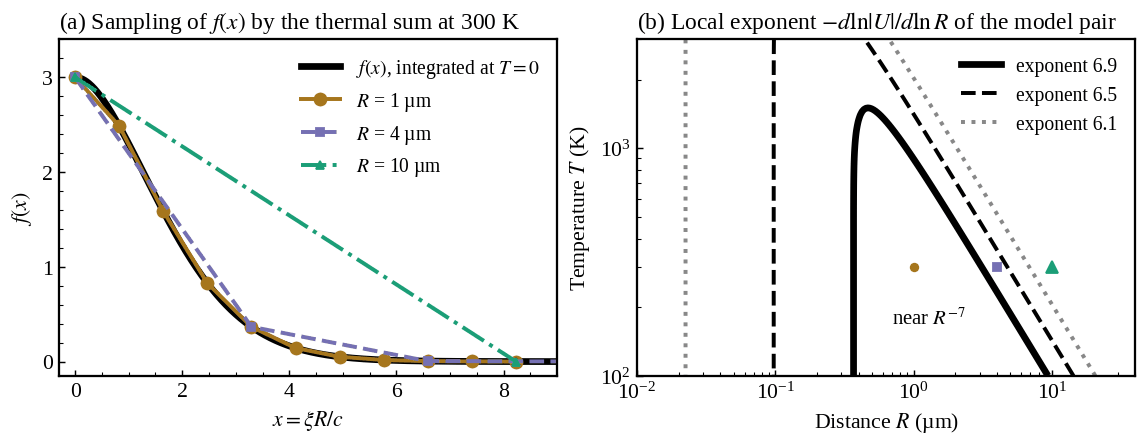

At temperature $T$, the dispersion energy of two ground-state atoms a distance $R$ apart is a sum over discrete imaginary frequencies $\xi$. With static polarizabilities, this is a trapezoidal rule for $\int_0^\infty f\,dx$, with step $h=2\pi k_BTR/\hbar c$. The area under each broken line in panel (a) is $h\,(1.5+\text{sum of later heights})$, since the point at $x=0$ counts half.

Heights are read to the nearest 0.05:

| $R$ (µm) | Step $h$ | Heights after $x=0$ | Area |
|---|---|---|---|
| 1 | 0.82 | 2.5, 1.6, 0.85, 0.35, 0.15, 0.05 | 5.7 |
| 4 | 3.3 | 0.35 | 6.1 |
| 10 | 8.2 | none readable | 12.3 |

The exact integral is $23/4=5.75$. Two points of visible height therefore bring the 4 µm sum within a tenth, although its chords miss the curve plainly. They run below the black curve up to $x\approx1.3$ and above it from there on. The excess is the larger part, so the coarse sum comes out too high. At small steps, deficit and excess balance almost exactly: since $f'(0)=f'''(0)=0$, the $h^2$ and $h^4$ errors vanish, and the leading one is of order $h^6$.

The force law is a stricter test than the area. In this limit $|U|\propto \text{area}/R^7$, so the local exponent is

$$7-\frac{d\ln(\text{area})}{d\ln R}.$$

Find the blue square in panel (b), drawn for two model atoms with one transition each. The contours on either side of it show how far the exponent has already fallen while the area is still nearly right. At the teal triangle, only the half-weighted first term matters; the area grows as $R$, and the law approaches $R^{-6}$.

The sloping contours on the right drop one decade in $T$ per decade in $R$. The setting that matters there is the product $RT$, hence $h$: halving the temperature buys twice the distance at the same sampling quality. The vertical contours on the left don't respond to $T$; there the atoms' finite transition frequencies set the exponent.